# Linear sheets in a top-contacted stack: what finite drain bias changes

A stack of $N$ equal sheets is contacted from the top. Source metal and drain metal run down its two sides, and each lower sheet receives its current through more metal. If every sheet is a linear conductor, the stack conductance approaches a finite limit as sheets are added. The assumption examined here is that linearity: each sheet carries a current $gV_j$, with the same $g$ at every level and at every drain bias.

## Conventions

- Level $j=1$ is the top sheet and $j=N$ the bottom sheet. The terminals sit at level 1.
- The source terminal is at zero potential and the drain terminal at $V>0$. The channels are n-type, and currents count positive from drain to source.
- Between neighbouring levels the source metal has resistance $r_S$ and the drain metal $r_D$. Their sum is $r=r_S+r_D>0$, and the source share is $s=r_S/r$.
- $V_j$ is the voltage across sheet $j$, and $I_j$ is its current. The total current is $I=\sum_j I_j$.
- All sheets share one gate potential and one threshold. $U>0$ is the gate voltage minus the threshold voltage, measured from the source terminal.
- The state is steady and no current flows into the gate.

## The linear result

The current of sheet $k$ passes through the $k-1$ metal segments above it, on both sides of the stack. The path to level $j$ shares $\min(j,k)-1$ of these segments. Hence

$$V-V_j=r\sum_{k=1}^{N}M_{jk}I_k,\qquad M_{jk}=\min(j,k)-1 .$$

This is Ohm's law for the metal and charge conservation. It makes no statement about the sheets.

**The assumption enters at the next step**, where $I_j=gV_j$ is inserted. With $u_j=V_j/V$, differences between neighbouring levels give

$$u_{j-1}-2u_j+u_{j+1}=gr\,u_j\quad(2\le j\le N),\qquad u_1=1,\quad u_{N+1}=u_N .$$

The last condition defines an auxiliary value $u_{N+1}$ and says that no current flows below the bottom sheet. The solution is

$$u_j=\frac{\cosh[(N+\tfrac12-j)a]}{\cosh[(N-\tfrac12)a]},\qquad 2\sinh\frac a2=\sqrt{gr}.$$

Summing the sheet currents gives the conductance

$$G=g\sum_j u_j=\frac{g\,\sinh(Na)}{2\sinh(a/2)\cosh[(N-\tfrac12)a]} .$$

For $N\to\infty$ at fixed $g$ and $r$ this tends to

$$G_\infty=\frac{g}{1-e^{-a}}=\frac g2+\sqrt{\frac{g^2}{4}+\frac gr}.$$

The shares $r_S$ and $r_D$ have dropped out; the linear result contains their sum alone.

## A sheet at finite drain bias

To drop the assumption, a current law for the sheet is needed. Take a channel with constant mobility $\mu$, drift current, width $w$, length $L$ and gate capacitance per area $C$. Its mobile charge per area has magnitude $C(U-\varphi)$, where $\varphi$ is the local channel potential. The junctions between sheet and metal have no resistance of their own.

At level $j$ the source metal has risen to a potential $V_{S,j}$, and the channel potential runs from $V_{S,j}$ to $V_{S,j}+V_j$. With $\beta=\mu Cw/L$,

$$I_j=\beta\int_{V_{S,j}}^{V_{S,j}+V_j}(U-\varphi)\,d\varphi
=\beta\left[(U-V_{S,j})V_j-\tfrac12V_j^2\right].$$

For $V<U$ the charge stays positive along every channel, because no channel potential exceeds $V$.

Source and drain metal carry equal currents at each level, so they divide the lost voltage in the ratio of their resistances:

$$V_{S,j}=s\,(V-V_j).$$

Set $g=\beta U$, the sheet conductance at vanishing drain bias, and $\varepsilon=V/U$. With $v_j=V_j/V$ for the voltages in the nonlinear stack,

$$\frac{I_j}{gV}=v_j-\varepsilon f(v_j),\qquad f(v)=s\,v-\left(s-\tfrac12\right)v^2 .$$

Two effects are contained in $f$. The source metal's rise takes away gate overdrive, and the voltage along the channel thins the charge towards the drain.

## The first correction

Write $v_j=u_j+\varepsilon w_j+\dots$ and let $y_j=w_j-f(u_j)$ be the first-order change of the scaled sheet current. Such an expansion exists near $\varepsilon=0$: the equations are polynomial, and $1+grM$ is invertible because $M$ is symmetric with no negative eigenvalue.

In vector form, with $\mathbf 1$ the vector of ones, the metal equation gives at the two lowest orders

$$\mathbf 1=u+gr\,Mu,\qquad w=-gr\,My .$$

The change of the total current follows without solving for $w$:

$$\mathbf 1^{T}y=u^{T}y+gr\,u^{T}My=u^{T}y-u^{T}w=-u^{T}f(u).$$

The first equality uses the symmetry of $M$. A current lost in sheet $j$ therefore counts at the terminals with weight $u_j$.

With $S_m=\sum_{j=1}^{N}u_j^m$, the corrected conductance is

$$\boxed{\;\frac IV=G-g\,\frac VU\left[s\,S_2-\left(s-\tfrac12\right)S_3\right]+O\!\left(\frac{V^2}{U^2}\right)\;}$$

Since $G=gS_1$, the fractional loss to first order is

$$\delta=\frac VU\,\frac{s\,S_2-(s-\frac12)S_3}{S_1}.$$

Here $I/V$ is the ratio of total current to total voltage. The slope $dI/dV$ at fixed $U$ loses twice as much, because the correction to $I$ is quadratic in $V$.

## Three consequences

**Equal metals.** For $s=\tfrac12$ the quadratic term in $f$ vanishes, and the current law becomes

$$I_j=\beta\left(U-\tfrac12V\right)V_j .$$

Every sheet is then linear in its own voltage, with the same conductance. Within this sheet model the original formula holds for all $0<V<U$, once $g$ is replaced by $g(1-V/2U)$ throughout, including in $a$.

**An upper bound.** The derivative $f'(v)=s(1-v)+(1-s)v$ is not negative for $0\le v\le1$. Hence $f(u_j)\le f(1)=\tfrac12$, and

$$\delta\le\frac{V}{2U},$$

with equality for a single sheet. Without vertical resistance all $u_j=1$ and $\delta=V/2U$. Compared with that case, a stack of $N\ge2$ sheets with $r>0$ has a smaller first-order fractional loss and a smaller linear conductance, because its lower sheets have $0<u_j<1$.

**A deep stack.** For $N\to\infty$ the voltages become $u_j=q^{\,j-1}$ with $q=e^{-a}$. The geometric sums give

$$\delta_\infty=\frac VU\left[\frac{s}{1+q}-\frac{s-\frac12}{1+q+q^2}\right].$$

## Size in a four-sheet transistor

Consider a model of a four-sheet MoS$_2$ transistor with bismuth-based edge metal. Its electrical parameters are assumed, so the results belong to the model and are not measured properties of either material.

The bias is $V=$ 0.1 V at $U=$ 0.5 V. The assumed sheet factor is $\beta=$ 0.5 mA/V². The assumed metal resistances per level are $r_S=$ 400 Ω and $r_D=$ 200 Ω.

These inputs give $g=$ 0.250 mS, $gr=$ 0.150, $a=$ 0.385 and $s=$ 0.667. The linear voltages fix the local state of each sheet. The last column is the fraction of its conductance that a sheet loses at its linear voltage, $\varepsilon f(u_j)/u_j$.

| Level $j$ | $u_j$ | Source rise $V_{S,j}$ (mV) | Local loss (%) |
|---|---|---|---|
| 1 | 1 | 0 | 10 |
| 2 | 0.730 | 18.0 | 10.9 |
| 3 | 0.570 | 28.6 | 11.4 |
| 4 | 0.496 | 33.6 | 11.7 |

The local loss equals $\varepsilon[s(1-u_j)+\tfrac12u_j]$, where the first term comes from the source rise and the second from the thinning along the channel. Since $s>\tfrac12$ here, the source rise adds more loss in the lower sheets than the weaker thinning saves, and they lose the larger fraction. They also carry less current, and their losses are weighted by $u_j$ at the terminals.

The sums are $S_1=$ 2.80, $S_2=$ 2.11 and $S_3=$ 1.70. The conductance then follows at three levels of description:

| Description | $I/V$ (mS) |
|---|---|
| Linear sheets | 0.6992 |
| With the first correction | 0.6432 |
| Nonlinear ladder solved numerically | 0.6421 |

**The first correction removes 8.01 % of the linear conductance.** The difference between the second and third rows is less than a tenth of this correction. For the slope $dI/dV$, the first-order loss is 16.0 %.

Drain bias $V$ is varied in the plot of $I/V$ for the four-sheet model, with $U=$ 0.5 V, $\beta=$ 0.5 mA/V², $r_S=$ 400 Ω and $r_D=$ 200 Ω held fixed. The linear formula gives a constant, whereas the ratio from the nonlinear ladder falls as the bias rises. The first correction follows this fall closely at small bias and increasingly underestimates the loss at larger bias.

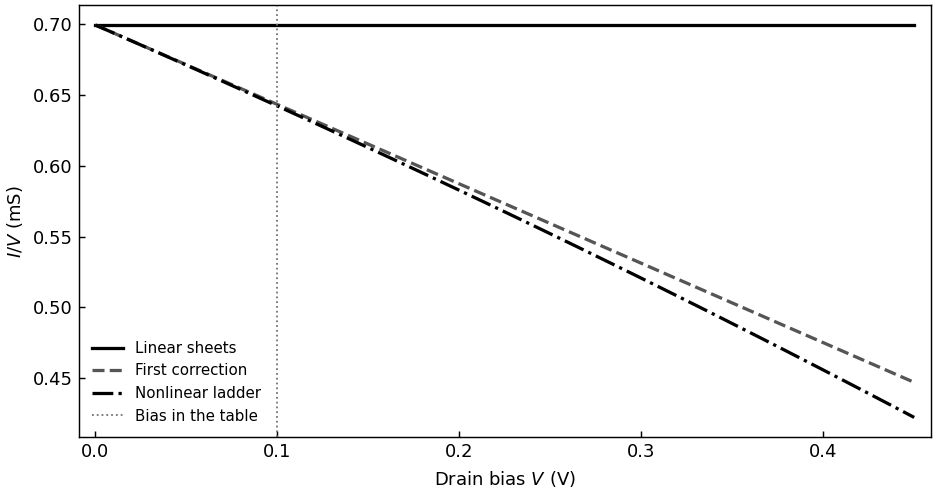

## What happens to the saturation estimate

The linear limit of the model is $G_\infty=$ 0.782 mS, and four linear sheets reach 89.4 % of it.

The first correction lowers the limit by 6.38 %, less than it lowers the four-sheet value. With both corrected, four sheets reach 87.8 % of the limit. At this bias the model stack is therefore slightly further from saturation than the linear formula says.

## Which metal carries the resistance

The linear formula gives the same current for any division of $r$. The correction does not. Its derivative with respect to $s$ is proportional to $S_2-S_3$, which is positive for $N\ge2$ because the lower sheets have $0<u_j<1$. Moving resistance from the drain metal to the source metal at fixed $r$ therefore increases the loss.

| Source share $s$ | Loss, four sheets (%) | Loss, deep stack (%) |
|---|---|---|
| 0 | 6.07 | 4.67 |
| 1/2 | 7.53 | 5.95 |
| 0.667 (model) | 8.01 | 6.38 |
| 1 | 8.98 | 7.24 |

This yields a test by exchange of terminals. Let the former drain act as source, and keep $V$ and $U$ the same relative to the new source. Then $s$ becomes $1-s$, and to first order

$$I_{\rm rev}-I_{\rm fwd}=\frac{gV^2}{U}(2s-1)(S_2-S_3).$$

In the model the difference is 0.972 % of the linear current. Its sign tells which metal has the larger vertical resistance: a larger current after the exchange means that the original source metal has it.

The mean of the two currents has the first-order loss of a stack with equal metals:

$$\frac{I_{\rm fwd}+I_{\rm rev}}{2V}=G-\frac{gV}{2U}S_2 .$$

To this order the mean is free of $s$. It can be compared with the linear formula after the replacement $g\to g(1-V/2U)$, even when the division of $r$ between the two metals is unknown.